# Why does my Cu K pre-edge intensity depend on the origin?

I am modelling the 1s → 3d pre-edge of CuCl₄²⁻ from square planar to tetrahedral. The sum of my electric-dipole (E1), magnetic-dipole (M1) and electric-quadrupole (E2) intensities is origin independent for the planar ion, but not once it bends. What is missing, and how do the terms scale?

## Answer

You omit the interference of E1 with the electric octupole (E3) and magnetic quadrupole (M2). It is of order $k^2$, like the M1 and E2 intensities.

### The cancellation

Take one nonrelativistic, spinless electron of mass $m$, excited between real orbitals $\phi$ and $\psi$ separated by $\hbar\omega$. For a weak field with wavevector $\mathbf k=k\mathbf n$, $k=\omega/c$, and real unit polarisation $\boldsymbol\epsilon\perp\mathbf n$, the velocity-form oscillator strength is $f=|A|^2$, where

$$A=\sqrt{\frac{2\hbar}{m\omega}}\,\langle\psi|e^{\mathrm i\mathbf k\cdot\mathbf r}\,\boldsymbol\epsilon\cdot\nabla|\phi\rangle=\sum_{j\ge0}\mathrm i^jt_j .$$

The real term $t_j$ contains $(\mathbf k\cdot\mathbf r)^j/j!$, and $t_0$ is E1. The symmetric and antisymmetric parts of $r_i\nabla_j$ split $t_1$ into E2 and M1. The fully symmetric part of $r_ir_j\nabla_l$, traces included, and the remainder split $t_2$ into E3 and M2.

Moving the origin to $\mathbf a$ multiplies $A$ by the phase $e^{-\mathrm is}$, with $s=\mathbf k\cdot\mathbf a$. Order by order,

$$t_0'=t_0,\qquad t_1'=t_1-st_0,\qquad t_2'=t_2-st_1+\tfrac12s^2t_0 .$$

The E2 and M1 moments thus shift in proportion to E1. Through order $k^2$,

$$f\simeq t_0^2+t_1^2-2t_0t_2 .$$

The second term gains $s^2t_0^2-2st_0t_1$, and the third loses the same amount. Averaging over orientations with

$$\langle n_i\epsilon_jn_l\epsilon_q\rangle=\tfrac1{30}(4\delta_{il}\delta_{jq}-\delta_{ij}\delta_{lq}-\delta_{iq}\delta_{jl})$$

removes the E2–M1 cross term. The invariant $k^2$ contribution is then the sum of E2–E2, M1–M1, E1–E3 and E1–M2.

### Model and dimensionless groups

Assume normalised orbitals centred on copper: $\phi\propto e^{-\zeta r}$ and $\psi=\sqrt{1-\lambda^2}\,d+\lambda p$, with $d\propto xy\,e^{-\beta r}$ and $p\propto z\,e^{-\beta r}$. Put $\gamma=\zeta+\beta$. Differentiating $\int e^{-\gamma r+\mathrm i\mathbf k\cdot\mathbf r}\,d^3r/r=4\pi/(\gamma^2+k^2)$ with respect to $\mathbf k$ gives

$$A=-\sqrt{3f_p}\left[\frac{\lambda\epsilon_z}{(1+u^2)^2}+\mathrm i\sqrt{\tfrac53(1-\lambda^2)}\,\frac{bu(\epsilon_xn_y+\epsilon_yn_x)}{(1+u^2)^3}\right],$$

$$u=\frac k\gamma,\qquad b^2=\frac{32\beta^2}{5\gamma^2},\qquad f_p=\frac{128\hbar(\zeta\beta)^5}{3m\omega\gamma^8}.$$

The squared angular factors average to 1/3 and 1/5, so

$$\frac f{f_p}=\frac{\lambda^2}{(1+u^2)^4}+\frac{(1-\lambda^2)b^2u^2}{(1+u^2)^6}.$$

If $\zeta,\beta\propto Z$ and $\omega\propto Z^2$ for nuclear charge $Z$, then $f_p$ and $b$ stay fixed while $u\propto Z$.

Assume $\hbar\omega$ = 9 keV, $\zeta a_0$ = 29 and $\beta a_0$ = 5, with $a_0$ the Bohr radius. Then $u$ = 0.0710, $b$ = 0.372 and $f_p$ = 0.00463. All numbers here belong to this model.

### Wavelength

For small $u$,

$$\frac f{f_p}=\lambda^2+(1-\lambda^2)b^2u^2-4\lambda^2u^2+[10\lambda^2-6(1-\lambda^2)b^2]u^4+\dots$$

About the copper nucleus the magnetic moments vanish because $\nabla\phi\parallel\mathbf r$, so the first three terms are E1, E2 and E1–E3. At $\lambda=0$ the leading relative correction to E2 is $-6u^2$, a reduction of 3.0%.

The poles at $u=\pm\mathrm i$ end convergence at $u=1$. Beyond this crossover, with $u$ treated as a free variable,

$$f/f_p=\lambda^2u^{-8}+[(1-\lambda^2)b^2-4\lambda^2]u^{-10}+\dots$$

### Geometry

Place the chlorines at $R(\pm\cos\delta/\sqrt2,\pm\cos\delta/\sqrt2,\pm\sin\delta)$, with an even number of minus signs. The ion is planar at $\delta=0$ and tetrahedral at $\sin\delta_T=1/\sqrt3$. Assume that the mixing follows the product $xyz$ of these coordinates, with the other parameters fixed:

$$\lambda=\tfrac{3\sqrt3}2\lambda_T\sin\delta\cos^2\delta .$$

The E1 term starts as $\tfrac{27}4f_p\lambda_T^2\delta^2(1-\tfrac73\delta^2)$ and saturates as $f_p\lambda_T^2[1-6(\delta-\delta_T)^2]$.

E1 equals E2 at $\lambda_c=bu/\sqrt{1+b^2u^2}$ = 0.0264. Well below this, $f\simeq f_pb^2u^2$, with a relative E1 correction $(\lambda/bu)^2$. Well above it, $f\simeq f_p\lambda^2$, with relative correction $(1-\lambda^2)(bu/\lambda)^2-4u^2$.

For an assumed $\lambda_T$ = 0.05, the crossover lies at $\delta$ = 12.3°, and the tetrahedral intensity is 4.6 times the planar one.

### Origin displacement

In this model $st_0t_1$ averages to zero, so your sum $t_0^2+t_1^2$ acquires the spurious part

$$\Delta f=\langle s^2t_0^2\rangle=\tfrac15f_p\lambda^2k^2(2a^2-a_z^2).$$

It vanishes for the planar ion, where $\lambda=0$. For a shift in the $xy$ plane there are two crossovers:

- $\Delta f$ equals the E2 term at $a=4\beta\sqrt{1-\lambda^2}/(\gamma^2\lambda)$, independent of $k$. This is 0.183 Å for the tetrahedron.
- $\Delta f$ equals the E1 term at $a=\sqrt{5/2}/k$ = 0.347 Å, independent of $\lambda$.

How far can the origin move before the missing interference matters? The plot follows the tetrahedral ion, with $\lambda_T$ = 0.05 and $\hbar\omega$ = 9 keV, as the origin leaves copper in the $xy$ plane: your E1 + M1 + E2 sum starts close to the complete result through order $k^2$, but has nearly doubled by $a$ = 0.347 Å and eventually grows as $a^2$. The negative interference, drawn with its sign reversed, grows in magnitude by the same $\Delta f$, so the complete sum stays at 1.46 × 10⁻⁵.

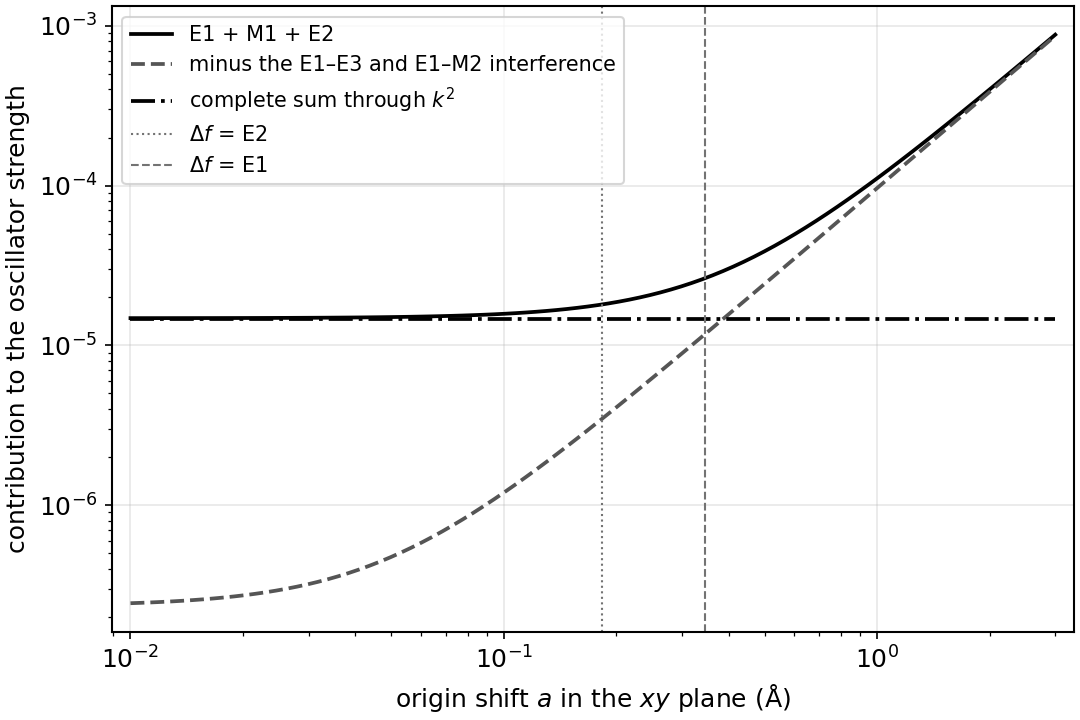

The table gives the copper-centred terms, the unexpanded $f$, and $\Delta f$ for an origin on chlorine at an assumed $R$ = 2.2 Å.

| $\delta$ | E1 | E2 | E1–E3 | $f$ | $\Delta f$ |
|---|---|---|---|---|---|
| 0° | 0 | 3.23 × 10⁻⁶ | 0 | 3.13 × 10⁻⁶ | 0 |
| 12.3° | 3.23 × 10⁻⁶ | 3.23 × 10⁻⁶ | −6.50 × 10⁻⁸ | 6.29 × 10⁻⁶ | 1.27 × 10⁻⁴ |
| 35.3° | 1.16 × 10⁻⁵ | 3.22 × 10⁻⁶ | −2.33 × 10⁻⁷ | 1.45 × 10⁻⁵ | 3.88 × 10⁻⁴ |

Squaring the truncated amplitude $t_0+\mathrm it_1-t_2$ does not restore invariance. It adds $t_2'^2$, which grows as $s^4t_0^2/4-s^3t_0t_1$ at large $s$.

### Length form

For eigenstates of $H=-\hbar^2\nabla^2/2m+V(\mathbf r)$, the commutator $[H,\mathbf r]=-\hbar^2\nabla/m$ gives $\langle\psi|\nabla|\phi\rangle=-(m\omega/\hbar)\langle\psi|\mathbf r|\phi\rangle$. The length and velocity forms of E1 then agree, and the cancellation survives.

For other orbitals, write the length-form value as $(1+\eta)t_0$. Inserting it in the interference term, with $t_1$ and $t_2$ kept in velocity form, leaves the origin dependence $-\eta\,\Delta f$. The model has $\eta=4m\omega/(\hbar\zeta\gamma)-1$ = 0.342, enough to make the tetrahedral intensity negative when the origin is on chlorine.